# Ionised fraction for cosine emission through a plasma slab

Atoms of one speed $v$ leave a planar target with a cosine flux law and cross a uniform plasma slab of thickness $L$. The probability that an atom is ionised before it leaves the slab is

$$
P(x)=1-2E_3(x),\qquad x=\frac{L}{\lambda},\qquad \lambda=\frac{v}{\nu},
$$

where $\nu$ is the ionisation frequency of one atom. For $L\ll\lambda$ this tends to $2L/\lambda$.

This page derives the result twice. The first route follows single atoms and counts those that stay neutral. The second finds the neutral density in the slab and counts the ions made there.

## Definitions and conventions

The target surface is the plane $z=0$, and the slab fills $0<z<L$. The polar angle $\theta$ is measured from the outward target normal, and $\mu=\cos\theta$.

**Cosine flux law.** An atom is emitted into the solid angle $d\Omega$ with probability

$$
\frac{\cos\theta}{\pi}\,d\Omega,\qquad 0\le\theta<\frac{\pi}{2}.
$$

The weight $\cos\theta$ belongs to emitted atoms, that is, to the flux. It is not the angular distribution of the atoms present in a volume near the target.

**Ionisation frequency.** An atom inside the slab is ionised during a short time $dt$ with probability $\nu\,dt$. For electron density $n_e$ and ionisation rate coefficient $k_i$, $\nu=n_ek_i$. The length $\lambda=v/\nu$ is the mean path to ionisation in an unbounded plasma.

**What is counted.** $P$ is the number of atoms ionised in the slab divided by the number emitted. An ion counts wherever it goes afterwards, so $P$ is a production fraction and not the ion share of the flux at a substrate.

**Exponential integrals.** For $x>0$,

$$
E_n(x)=\int_1^\infty \frac{e^{-xt}}{t^n}\,dt .
$$

Differentiation under the integral gives $E_n'(x)=-E_{n-1}(x)$. For $n\ge2$, setting $x=0$ gives $E_n(0)=1/(n-1)$.

## Route 1: follow one atom along its ray

### Step 1: survival along a given ray

Let $s$ be the distance travelled inside the slab. The atom covers $ds$ in the time $ds/v$, so the probability $q(s)$ that it is still neutral obeys

$$
\frac{dq}{ds}=-\frac{\nu}{v}\,q=-\frac{q}{\lambda},\qquad q(0)=1,
$$

and hence $q(s)=e^{-s/\lambda}$.

A straight ray at angle $\theta$ gains height $\mu s$ over the distance $s$. It therefore leaves the slab after $s=L/\mu$, and the atom emerges neutral with probability

$$
q(L/\mu)=e^{-x/\mu}.
$$

### Step 2: distribution of the emission cosine

With $d\Omega=\sin\theta\,d\theta\,d\varphi$, integration of the cosine law over the azimuth $\varphi$ gives

$$
\int_0^{2\pi}\frac{\cos\theta}{\pi}\sin\theta\,d\theta\,d\varphi
=2\cos\theta\sin\theta\,d\theta .
$$

Written as a density in $\mu$ on $0<\mu<1$, this is $2\mu\,d\mu$. Its integral from 0 to 1 is 1, as a probability requires.

### Step 3: average over the emitted atoms

The neutral survival probability is

$$
S(x)=\int_0^1 2\mu\,e^{-x/\mu}\,d\mu .
$$

Substitute $t=1/\mu$. Then $\mu=1/t$ and $d\mu=-dt/t^2$, and the limits $\mu=0,1$ become $t=\infty,1$. The minus sign reverses the limits:

$$
S(x)=2\int_1^\infty\frac{1}{t}\,e^{-xt}\,\frac{dt}{t^2}
=2\int_1^\infty\frac{e^{-xt}}{t^3}\,dt=2E_3(x).
$$

An atom either emerges neutral or is ionised in the slab, so

$$
P(x)=1-S(x)=1-2E_3(x).
$$

### Step 4: the thin slab

Divide the averaged ionisation probability by $x$:

$$
\frac{P(x)}{x}=2\int_0^1\frac{1-e^{-x/\mu}}{x/\mu}\,d\mu .
$$

For positive $a$, the function $(1-e^{-a})/a$ lies between 0 and 1, and it tends to 1 as $a\to0$. At each fixed $\mu>0$ the integrand therefore tends to 1 while staying below 1. The dominated convergence theorem allows the limit inside the integral, and

$$
\lim_{x\to0}\frac{P(x)}{x}=2 .
$$

The factor 2 is the mean path in units of the thickness:

$$
\left\langle\frac{1}{\mu}\right\rangle=\int_0^1 2\mu\,\frac{1}{\mu}\,d\mu=2 .
$$

## Route 2: count the ions made in the volume

This route takes a target that emits $\Gamma$ atoms per unit area and time, uniformly and steadily over the whole plane. It sums over target elements instead of emission angles, and it finds ion production without first finding the neutral flux that escapes.

### Step 1: neutral density from one target element

Choose a point at height $z$ in the slab. A target element $dA$ lies at lateral distance $r$ from the foot of the perpendicular through this point. Its distance from the point is $\rho=\sqrt{r^2+z^2}$, and the emission angle towards the point has $\cos\theta=z/\rho$.

The element emits $\Gamma\,dA\,(\cos\theta/\pi)\,d\Omega$ atoms per unit time into $d\Omega$. At distance $\rho$ these atoms cross the area $\rho^2d\Omega$ at right angles, and the fraction $e^{-\rho/\lambda}$ is still neutral. Flux across a perpendicular area is density times speed, so the element contributes the density

$$
dn=\frac{\Gamma}{\pi v}\,\frac{z}{\rho}\,\frac{e^{-\rho/\lambda}}{\rho^2}\,dA .
$$

### Step 2: sum over the target

The ring between $r$ and $r+dr$ has area $2\pi r\,dr$. At fixed $z$, $r\,dr=\rho\,d\rho$, and $\rho$ runs from $z$ to infinity. Thus

$$
n(z)=\frac{2\Gamma z}{v}\int_z^\infty\frac{e^{-\rho/\lambda}}{\rho^2}\,d\rho .
$$

With $\rho=zt$ this becomes

$$
n(z)=\frac{2\Gamma}{v}\int_1^\infty\frac{e^{-zt/\lambda}}{t^2}\,dt
=\frac{2\Gamma}{v}\,E_2(z/\lambda).
$$

At the target $E_2(0)=1$, so $n(0)=2\Gamma/v$. This is twice the density of a beam that carries the same flux along the normal at the same speed.

### Step 3: integrate the production rate

The plasma makes $\nu n(z)$ ions per unit volume and time. Per unit target area the production is $\int_0^L\nu n\,dz$, and division by $\Gamma$ gives the ionised fraction:

$$
P=\frac{\nu}{\Gamma}\int_0^L n(z)\,dz
=\frac{2}{\lambda}\int_0^L z\,dz\int_z^\infty\frac{e^{-\rho/\lambda}}{\rho^2}\,d\rho .
$$

Set $y=z/\lambda$ and $u=\rho/\lambda$:

$$
P(x)=2\int_0^x y\,dy\int_y^\infty\frac{e^{-u}}{u^2}\,du .
$$

The integrand is positive, so Tonelli's theorem permits the order to be exchanged. For given $u$, the variable $y$ runs from 0 to the smaller of $u$ and $x$. The integral of $2y$ is $u^2$ when $u<x$ and $x^2$ when $u>x$. Hence

$$
P(x)=\int_0^x e^{-u}\,du+x^2\int_x^\infty\frac{e^{-u}}{u^2}\,du
=1-e^{-x}+x^2\int_x^\infty\frac{e^{-u}}{u^2}\,du .
$$

### Step 4: reduce to $E_3$

The substitution $u=xt$ in the definition of $E_3$ gives

$$
E_3(x)=x^2\int_x^\infty\frac{e^{-u}}{u^3}\,du .
$$

Integrate by parts, with $-1/(2u^2)$ as the antiderivative of $1/u^3$:

$$
\int_x^\infty\frac{e^{-u}}{u^3}\,du
=\frac{e^{-x}}{2x^2}-\frac12\int_x^\infty\frac{e^{-u}}{u^2}\,du .
$$

Multiplication by $2x^2$ gives

$$
2E_3(x)=e^{-x}-x^2\int_x^\infty\frac{e^{-u}}{u^2}\,du .
$$

The right side is the part subtracted from 1 in Step 3. Therefore

$$
P(x)=1-2E_3(x).
$$

### Step 5: the thin slab

The function $E_2$ is continuous at zero with $E_2(0)=1$. For $L\ll\lambda$ the density across the slab therefore tends to $n(0)=2\Gamma/v$, and

$$
P\to\frac{\nu}{\Gamma}\,\frac{2\Gamma}{v}\,L=\frac{2L}{\lambda}.
$$

Here the factor 2 comes from the raised neutral density. In Route 1 it came from the lengthened mean path.

## Approach to the thin limit

The derivative rule gives $P'(x)=2E_2(x)$ and $P''(x)=-2E_1(x)$. For small $x$, with $\gamma$ the Euler–Mascheroni constant,

$$
E_1(x)=-\gamma-\ln x+O(x).
$$

Two integrations with $P(0)=0$ and $P'(0)=2$ yield

$$
P(x)=2x+x^2\left(\ln x+\gamma-\frac32\right)+O(x^3).
$$

The logarithm comes from oblique rays. Expansion of $1-e^{-x/\mu}$ to second order subtracts $x^2/(2\mu^2)$. Averaged over the rays with $\mu>x$, this term is

$$
\int_x^1 2\mu\,\frac{x^2}{2\mu^2}\,d\mu=x^2\ln\frac1x ,
$$

which reproduces the logarithmic term. Rays with $\mu<x$ have paths longer than $\lambda$, so the expansion in $x/\mu$ is not a small-argument expansion for them. They make up a fraction $\int_0^x2\mu\,d\mu=x^2$ of the emitted atoms.

Two bounds hold for every $x>0$:

$$
1-e^{-x}<P(x)<1-e^{-2x}.
$$

The lower bound follows because every oblique path is longer than $L$. The upper bound is Jensen's inequality for the convex function $e^{-xt}$, with $t=1/\mu$ of mean 2. Since $1-e^{-2x}<2x$, the linear law overestimates $P$ at every positive thickness.

How far does the ionised fraction fall below the linear law as the slab thickens? The plot shows $P(x)$, the linear law $2x$ and the two bounds against $x=L/\lambda$, the only parameter on which they depend. The gap below the linear law widens steadily with $x$, while $P$ stays between the bounds.

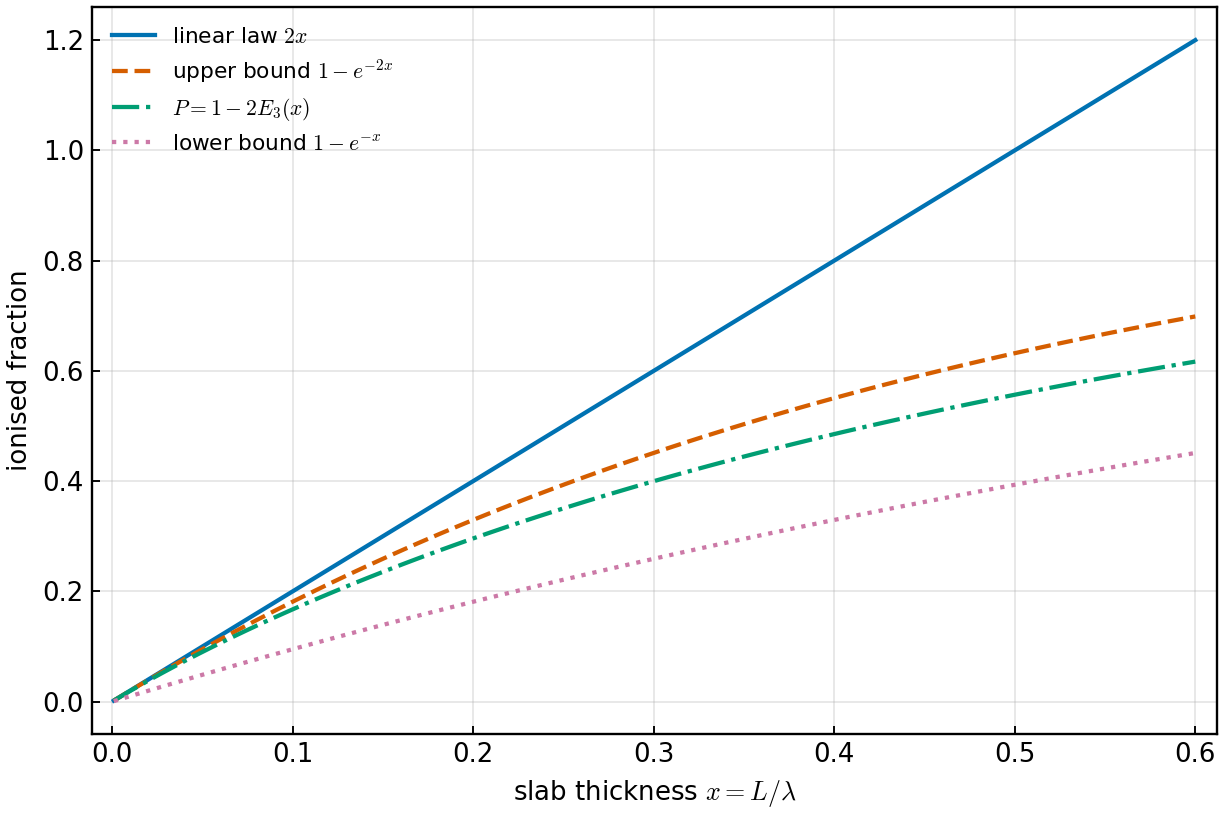

## Worked model: Ti through a thin ionisation region

Take Ti atoms of mass 47.867 amu. The model has an assumed kinetic energy of 5 eV, an assumed electron density of 5 × 10¹⁸ m$^{-3}$ and an assumed ionisation rate coefficient of 2 × 10⁻¹⁴ m$^3$/s. The results below belong to this model.

The speed follows from the kinetic energy:

$$
v=\sqrt{\frac{2E_k}{m}} .
$$

This gives $v$ = 4490 m/s. The ionisation frequency is $\nu$ = 1.00 × 10⁵ s$^{-1}$, and the ionisation length is $\lambda$ = 44.9 mm.

| $L$ (mm) | $x=L/\lambda$ | $P=1-2E_3(x)$ | linear law $2x$ | normal beam $1-e^{-x}$ |
|---:|---:|---:|---:|---:|
| 1 | 0.0223 | 0.0422 | 0.0445 | 0.0220 |
| 5 | 0.111 | 0.184 | 0.223 | 0.105 |
| 20 | 0.445 | 0.519 | 0.891 | 0.359 |

For the slab of 5 mm, the linear law overestimates the ionised fraction by 21.3 %. The expansion with the logarithmic term gives 0.184, against 0.184 from the full formula.

The two routes also describe the neutrals at the exit plane of this slab. Route 1 gives the surviving share of the flux, $2E_3(x)$ = 0.816. Route 2 gives the density relative to its value at the target, $E_2(x)$ = 0.702. Flux divided by density is the mean normal velocity. Divided by $v$, it is the mean cosine of the atoms present:

$$
\langle\mu\rangle_n=\frac{2\Gamma E_3(x)}{2\Gamma E_2(x)}=\frac{E_3(x)}{E_2(x)} .
$$

Its value at the exit is 0.581, compared with $1/2$ at the target. The remaining neutrals are more forward directed because the factor $e^{-x/\mu}$ removes oblique atoms preferentially.

To ionise half of the emitted atoms, solve $2E_3(x)=1/2$. The root is $x$ = 0.419, or a thickness of 18.8 mm in this model. A beam along the normal needs $x=\ln2$, which corresponds to 31.1 mm.

## What each route assumes

### Premises shared by both routes

- All atoms have the same speed and move in straight lines, without scattering in the slab.
- The ionisation frequency is the same everywhere in the slab and does not depend on direction.
- Emission follows the cosine flux law.
- An ionised atom does not return to the neutral population, and no neutrals enter from beyond $z=L$.
- The slab extends sideways far enough to contain every path used in the calculation. For the full angular integral this means a laterally unbounded slab.

### Premises particular to Route 1

Route 1 is a statement about one atom. The emission may come from one spot or from the whole target, and it may vary in time. The plasma must keep the same $\nu$ during each atom's flight.

The azimuth enters through a single integration, and the path length depends on $\theta$ alone. The derivation therefore needs the polar distribution $2\mu\,d\mu$, whatever the distribution in azimuth.

### Premises particular to Route 2

Route 2 is a statement about a steady population. It uses constant emission, uniform over an unbounded target plane, so that $n$ depends on $z$ alone. It also uses the azimuthally symmetric form $\cos\theta/\pi$ when it adds the contributions of a ring.

In return it supplies the density profile $n(z)$ and the place where the ions are made. The production rate per unit volume is

$$
\nu n(z)=\frac{2\Gamma}{\lambda}E_2(z/\lambda),
$$

which falls with height because $E_2'=-E_1<0$.

### Relaxing the single speed

Suppose the emitted atoms have a speed distribution $g(v)$, normalised per emitted atom and independent of angle, and that $\nu$ does not depend on $v$. Each speed class then obeys the formula with its own $\lambda=v/\nu$, so

$$
\bar P=\int_0^\infty g(v)\left[1-2E_3\!\left(\frac{\nu L}{v}\right)\right]dv .
$$

If $\langle1/v\rangle$ is finite, the bound $P(x)<2x$ again permits the limit inside the integral. As $L\to0$, the leading term is $\bar P\to2\nu L\langle1/v\rangle$. The thin-slab fraction is thus set by the mean inverse speed of the emitted atoms.